\section*{Localisation length of a disordered wire with $N$ mixed modes}

\subsection*{1. Premises and conventions}

The wire is phase coherent, at zero temperature, and carries $N$ propagating modes per spin. Its scattering matrix is
\begin{equation}
S=\begin{pmatrix} r & \tilde t\\ t & r'\end{pmatrix},\qquad SS^\dagger=S^\dagger S=1 ,
\end{equation}
where $r,t$ act on waves from the left and $r',\tilde t$ on waves from the right. The conductance is $G=(2e^2/h)\,g$, with
\begin{equation}
g=\mathrm{Tr}\,tt^\dagger=\sum_{n=1}^N T_n ,\qquad T_1\ge T_2\ge\dots\ge T_N .
\end{equation}

\begin{enumerate}
\item \textbf{Symmetry.} Time reversal holds and spin-orbit scattering is absent. Each left-moving mode is taken as the time reverse of a right-moving one, so $S=S^T$.
\item \textbf{Slices.} The wire is a chain of independent, identically distributed slices of length $\delta$. A slice has left reflection matrix $r_s$ and transmission matrix $t_s$.
\item \textbf{Equivalent mixed modes.} The distribution of $r_s$ is unchanged under $r_s\to V^Tr_sV$ for every unitary $V$.
\item \textbf{Weak slices.} $\|r_s\|\le C\sqrt{\delta/l}<1$, with $C$ independent of $\delta$. Here $l$ is the mean free path defined in section 2.
\item \textbf{Generic disorder.} The set of possible slice transfer matrices contains an open subset of the group of transfer matrices allowed by flux conservation and time reversal.
\end{enumerate}

Order of limits: $L\to\infty$ at fixed $\delta$, then $\delta\to0$, with $N$ and $l$ fixed. The localisation length $\xi$ is defined by $\langle\ln g\rangle\to-2L/\xi$, meaning that the ratio of the two sides tends to 1.

\subsection*{2. Mean free path from classical composition}

Let $R_s$ be the mean probability that a slice reflects a wave incident in one mode:
\begin{equation}
R_s=\sum_{i}\langle|(r_s)_{ij}|^2\rangle ,\qquad T_s=1-R_s .
\end{equation}
By premise 3 it does not depend on $j$. Classically, probabilities are added in place of amplitudes. A wire of transmission probability $T$ per mode, followed by a slice, transmits
\begin{equation}
T'=T\,T_s\sum_{m=0}^\infty\big[(1-T)R_s\big]^m=\frac{T\,T_s}{1-(1-T)R_s}.
\end{equation}
Since $1-(1-T)(1-T_s)=T+T_s-TT_s$,
\begin{equation}
\frac{1-T'}{T'}=\frac{1-T}{T}+\frac{1-T_s}{T_s}.
\end{equation}
The ratio of reflection to transmission is additive. Define $l$ by $R_s/T_s=\delta/l$. For $L/\delta$ slices the classical conductance is then
\begin{equation}
g_{\rm cl}=\frac{N}{1+L/l},\qquad R_s=\frac{\delta/l}{1+\delta/l}=\frac{\delta}{l}+O\!\left(\frac{\delta^2}{l^2}\right).
\label{eq:mfp}
\end{equation}

\subsection*{3. Reflection back into the same mode}

Let $w$ be a random matrix distributed as $r_s$. It is symmetric by premise 1. Put $A=\langle|w_{11}|^2\rangle$ and $B=\langle|w_{12}|^2\rangle$. Premise 3 with $V$ a permutation shows that all diagonal elements share $A$ and all off-diagonal ones share $B$.

Take $V$ to be a rotation by $\theta$ in modes 1 and 2. The new first element is
\begin{equation}
w'_{11}=w_{11}\cos^2\theta+w_{22}\sin^2\theta+2w_{12}\sin\theta\cos\theta .
\end{equation}
Under diagonal $V=\mathrm{diag}(e^{i\phi_1},e^{i\phi_2},\dots)$, $w_{ij}$ acquires the phase $\phi_i+\phi_j$. The averages $\langle w_{11}w_{22}^*\rangle$, $\langle w_{11}w_{12}^*\rangle$ and $\langle w_{22}w_{12}^*\rangle$ therefore vanish. Invariance of $\langle|w_{11}|^2\rangle$ gives
\begin{equation}
A=A(\cos^4\theta+\sin^4\theta)+4B\sin^2\theta\cos^2\theta .
\end{equation}
With $1-\cos^4\theta-\sin^4\theta=2\sin^2\theta\cos^2\theta$ this is $B=A/2$. Reflection into the incident mode is twice as probable as reflection into any other given mode. The sum over final modes fixes the scale:
\begin{equation}
R_s=A+(N-1)\frac A2=\frac{N+1}{2}A
\quad\Longrightarrow\quad
A=\frac{2R_s}{N+1}.
\label{eq:A}
\end{equation}
For $N=1$ there is no off-diagonal element, and $A=R_s$ agrees with this formula.

\subsection*{4. Separation of the transmission eigenvalues}

The transfer matrix $M$ maps right- and left-moving amplitudes at the left end to those at the right end. Transfer matrices of successive slices multiply. Eliminating the wave incident from the right gives the upper left block
\begin{equation}
M_{11}=t-r'\tilde t^{-1}r=(t^\dagger)^{-1}.
\end{equation}
The last step uses $rt^\dagger=-\tilde t\,r'^\dagger$ and $tt^\dagger+r'r'^\dagger=1$, both parts of $SS^\dagger=1$. The Cartan decomposition of a flux-conserving $M$ is
\begin{equation}
M=\begin{pmatrix}U_1&0\\0&U_2\end{pmatrix}
\begin{pmatrix}\cosh x&\sinh x\\ \sinh x&\cosh x\end{pmatrix}
\begin{pmatrix}V_1&0\\0&V_2\end{pmatrix},
\end{equation}
with unitary $U_i,V_i$ and diagonal $x$, $x_n\ge0$. Hence $M$ has singular values $e^{\pm x_n}$, and
\begin{equation}
T_n=\frac{1}{\cosh^2x_n}.
\end{equation}

With time reversal, $M$ becomes real and symplectic in a standing-wave basis, so the group is $\mathrm{Sp}(2N,\mathbb R)$. This group is connected. By premise 5 the slices generate all of it, and by premise 4 their norms are bounded. Two theorems then apply:
\begin{itemize}
\item Oseledets: $x_n/L$ tends almost surely to a non-random limit $\gamma_n$.
\item Goldsheid and Margulis: the $2N$ exponents $\pm\gamma_n$ are distinct.
\end{itemize}
Distinctness of $+\gamma_1$ and $-\gamma_1$ implies $\gamma_1>0$. Therefore
\begin{equation}
0<\gamma_1<\gamma_2<\dots<\gamma_N,\qquad T_1\to0,\qquad \frac{T_{n+1}}{T_n}\to0,
\label{eq:sep}
\end{equation}
almost surely and exponentially in $L$. Moreover $T_1\le g\le NT_1$, so $\ln g$ and $\ln T_1$ differ by at most $\ln N$. It remains to find the rate of $\ln T_1$.

\subsection*{5. Adding one slice to a long wire}

Let $b$ be the right-moving amplitude between wire and slice, for incident amplitude $a$. It obeys $b=ta+r'r_sb$. The new transmission matrix is
\begin{equation}
t_{\rm new}=t_s(1-r'r_s)^{-1}t .
\label{eq:comp}
\end{equation}
The matrix $r'$ is symmetric. Its Autonne--Takagi factorisation, together with $tt^\dagger=1-r'r'^\dagger$, gives
\begin{equation}
r'=U\sqrt{1-\mathcal T}\,U^T,\qquad t=U\sqrt{\mathcal T}\,V,\qquad \mathcal T=\mathrm{diag}(T_1,\dots,T_N),
\end{equation}
with $U,V$ unitary. By \eqref{eq:sep}, in a long wire
\begin{equation}
r'\to UU^T,\qquad \sqrt{\mathcal T/T_1}\to e_1e_1^\dagger ,
\end{equation}
where $e_1=(1,0,\dots,0)^T$ and the arrows mean that the difference tends to zero.

Define $w=U^Tr_sU$. The slice is independent of the wire, so by premise 3 $w$ is distributed as $r_s$ and is independent of the wire. In the limit $r'r_s=UwU^\dagger$. Flux conservation in the slice reads
\begin{equation}
t_s^\dagger t_s=1-r_s^\dagger r_s=U(1-w^\dagger w)U^\dagger .
\end{equation}
The largest eigenvalue of $t_{\rm new}t_{\rm new}^\dagger$ is the squared norm of $t_{\rm new}$. Insertion in \eqref{eq:comp} gives $T_1^{\rm new}/T_1\to Q$, with
\begin{equation}
Q=K_{11},\qquad
K=(1-w^\dagger)^{-1}(1-w^\dagger w)(1-w)^{-1}.
\end{equation}
Write $1-w^\dagger w=(1-w^\dagger)+w^\dagger(1-w)$. Then
\begin{equation}
K=(1-w)^{-1}+(1-w^\dagger)^{-1}w^\dagger
=(1-w)^{-1}+(1-w^\dagger)^{-1}-1 .
\label{eq:K}
\end{equation}
The geometric series converges because $\|w\|<1$:
\begin{equation}
Q=1+q,\qquad q=\sum_{m=1}^{\infty}\big[(w^m)_{11}+(w^m)_{11}^*\big].
\end{equation}

\subsection*{6. Mean of the logarithm}

Premise 3 with $V=e^{i\phi/2}$ makes the statistics invariant under $w\to e^{i\phi}w$. Averages with unequal numbers of factors $w$ and $w^*$ vanish. Two consequences follow.
\begin{itemize}
\item $\langle q\rangle=0$. The slice leaves the mean of $Q$ at 1.
\item $\langle w_{11}^2\rangle=0$, so $\langle(w_{11}+w_{11}^*)^2\rangle=2\langle|w_{11}|^2\rangle$.
\end{itemize}
Expand $\ln(1+q)=q-q^2/2+\dots$. Terms of third order in $w,w^*$ average to zero, and by premise 4 the fourth-order terms are $O(\delta^2/l^2)$. Hence
\begin{equation}
\langle\ln Q\rangle=-\tfrac12\,\big\langle(w_{11}+w_{11}^*)^2\big\rangle+O\!\left(\frac{\delta^2}{l^2}\right)
=-A+O\!\left(\frac{\delta^2}{l^2}\right).
\end{equation}
With \eqref{eq:A} and \eqref{eq:mfp},
\begin{equation}
\langle\ln Q\rangle=-\frac{2}{N+1}\,\frac{\delta}{l}+O\!\left(\frac{\delta^2}{l^2}\right).
\label{eq:lnQ}
\end{equation}

\textbf{From one slice to the wire.} The step in $\ln T_1$ is $\ln Q+\varepsilon$, with $\varepsilon\to0$ almost surely. Put $\beta=\|r_s\|$. From \eqref{eq:comp} and $\|r'\|\le1$,
\begin{equation}
\frac{1-\beta}{1+\beta}\le\frac{T_1^{\rm new}}{T_1}\le\frac{1}{(1-\beta)^2}.
\end{equation}
The lower bound uses $\|t_s^{-1}\|^2\le1/(1-\beta^2)$. The same bounds hold for $Q$, so $\varepsilon$ is bounded and $\langle\varepsilon\rangle\to0$ by dominated convergence. The average of $\langle\varepsilon\rangle$ over the $L/\delta$ slices also tends to zero. Division by $L$ removes the bounded difference between $\ln g$ and $\ln T_1$:
\begin{equation}
\lim_{L\to\infty}\frac{\langle\ln g\rangle}{L}=\frac{\langle\ln Q\rangle}{\delta}
=-\frac{2}{(N+1)l}+O\!\left(\frac{\delta}{l^2}\right).
\end{equation}
The limit $\delta\to0$ gives the result:
\begin{equation}
\boxed{\;\langle\ln g\rangle\to-\frac{2L}{(N+1)\,l},\qquad \xi=(N+1)\,l\;}
\label{eq:result}
\end{equation}

\textbf{Check at $N=1$.} Here $Q=(1-|w|^2)/|1-w|^2$. The phase average of $\ln|1-w|^2=-\sum_m[w^m+(w^*)^m]/m$ is zero, so $\langle\ln Q\rangle=\langle\ln(1-|w|^2)\rangle$. To first order in $\delta$ this is $-\delta/l$, as \eqref{eq:lnQ} requires.

\subsection*{7. Fluctuations}

The values of $\ln Q$ for successive slices are independent and identically distributed. Their variance is
\begin{equation}
\mathrm{Var}\ln Q=\big\langle(w_{11}+w_{11}^*)^2\big\rangle+O\!\left(\frac{\delta^2}{l^2}\right)
=\frac{4R_s}{N+1}+O\!\left(\frac{\delta^2}{l^2}\right).
\end{equation}
The corrections $\varepsilon$ decay exponentially, so their sum is finite almost surely and drops out after division by $\sqrt L$. By the central limit theorem, $\ln g$, centred on $(L/\delta)\langle\ln Q\rangle$ and divided by $\sqrt L$, tends to a Gaussian variable. For $\delta\to0$ its variance is $4R_s/[(N+1)\delta]\to4/[(N+1)l]$. The Gaussian width of $\ln g$ is thus
\begin{equation}
\sigma=\sqrt{\frac{4L}{\xi}} .
\end{equation}
Relative to $|\langle\ln g\rangle|$ it falls as $\sqrt{\xi/L}$.

\subsection*{8. The other exponents}

The product $T_1\cdots T_k$ is the squared norm of the $k$-th exterior power of $t$. By \eqref{eq:sep} the first $k$ channels dominate this norm. One slice multiplies the product by $\det(K)_k$, where $(K)_k$ is the upper left $k\times k$ block of \eqref{eq:K}. Expand $\ln\det=\mathrm{Tr}\ln$ as in section 6:
\begin{equation}
\langle\ln\det(K)_k\rangle=-\sum_{i,j\le k}\langle|w_{ij}|^2\rangle+O\!\left(\frac{\delta^2}{l^2}\right).
\end{equation}
The sum contains $k$ diagonal terms $A$ and $k(k-1)$ off-diagonal terms $A/2$. It equals $k(k+1)A/2=k(k+1)R_s/(N+1)$. Subtracting the value for $k-1$ gives the rate of $\ln T_k$:
\begin{equation}
-2\gamma_k=-\frac{k(k+1)-k(k-1)}{(N+1)l}=-\frac{2k}{(N+1)l},\qquad
\gamma_k=\frac{k}{\xi}.
\end{equation}
The exponents are equally spaced, in accord with \eqref{eq:sep}. The case $k=1$ reproduces \eqref{eq:result}.

\subsection*{9. Numerical illustration}

A model aluminium wire has $N=50$ modes and $l=3$ nm. No other property of the metal enters \eqref{eq:result}. Under the premises above,
\begin{equation}
\xi=(N+1)\,l=153\ \mathrm{nm}.
\end{equation}
In the localised regime the geometric mean of $g$ falls by a factor of ten for each added length
\begin{equation}
\frac{\xi\ln10}{2}=176\ \mathrm{nm}.
\end{equation}
For a coherent length $L=3000$ nm the leading terms are
\begin{equation}
\langle\ln g\rangle\simeq-\frac{2L}{\xi}=-39.2,\qquad \sigma\simeq8.86.
\end{equation}
The classical formula at the same length gives $g_{\rm cl}=0.0500$, or $\ln g_{\rm cl}=-3.00$. The coherent leading term lies below this classical value.

This comparison of the coherent leading term with the classical formula is plotted against the wire length $L$, for fixed $N=50$ and $l=3$ nm, with the Gaussian width $\sigma$ marked on either side of the leading term. The coherent term falls linearly and the classical logarithm only slowly, so the gap between them widens with $L$. Even the upper edge $-2L/\xi+\sigma$ stays below the classical curve over the whole range shown.

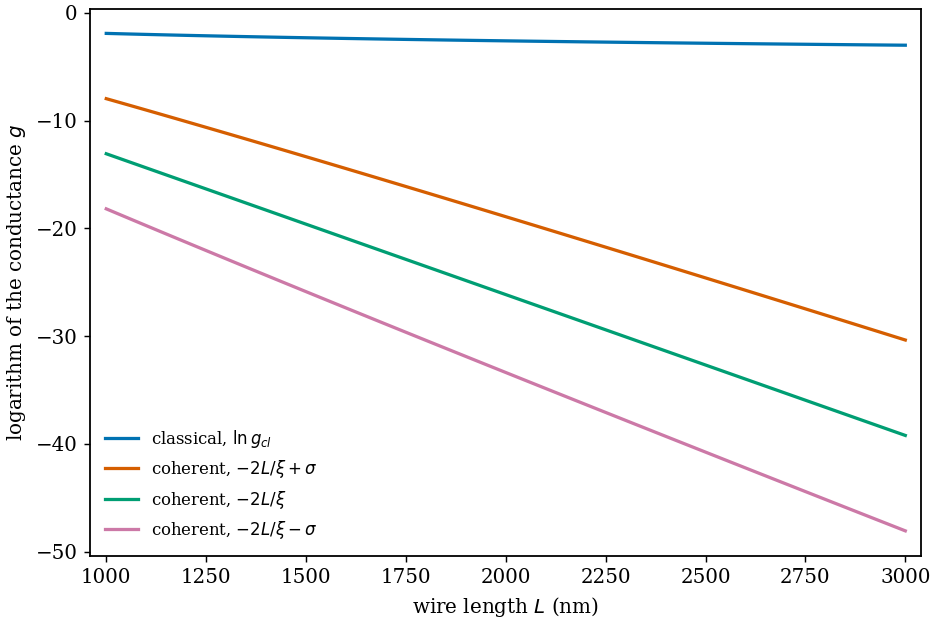

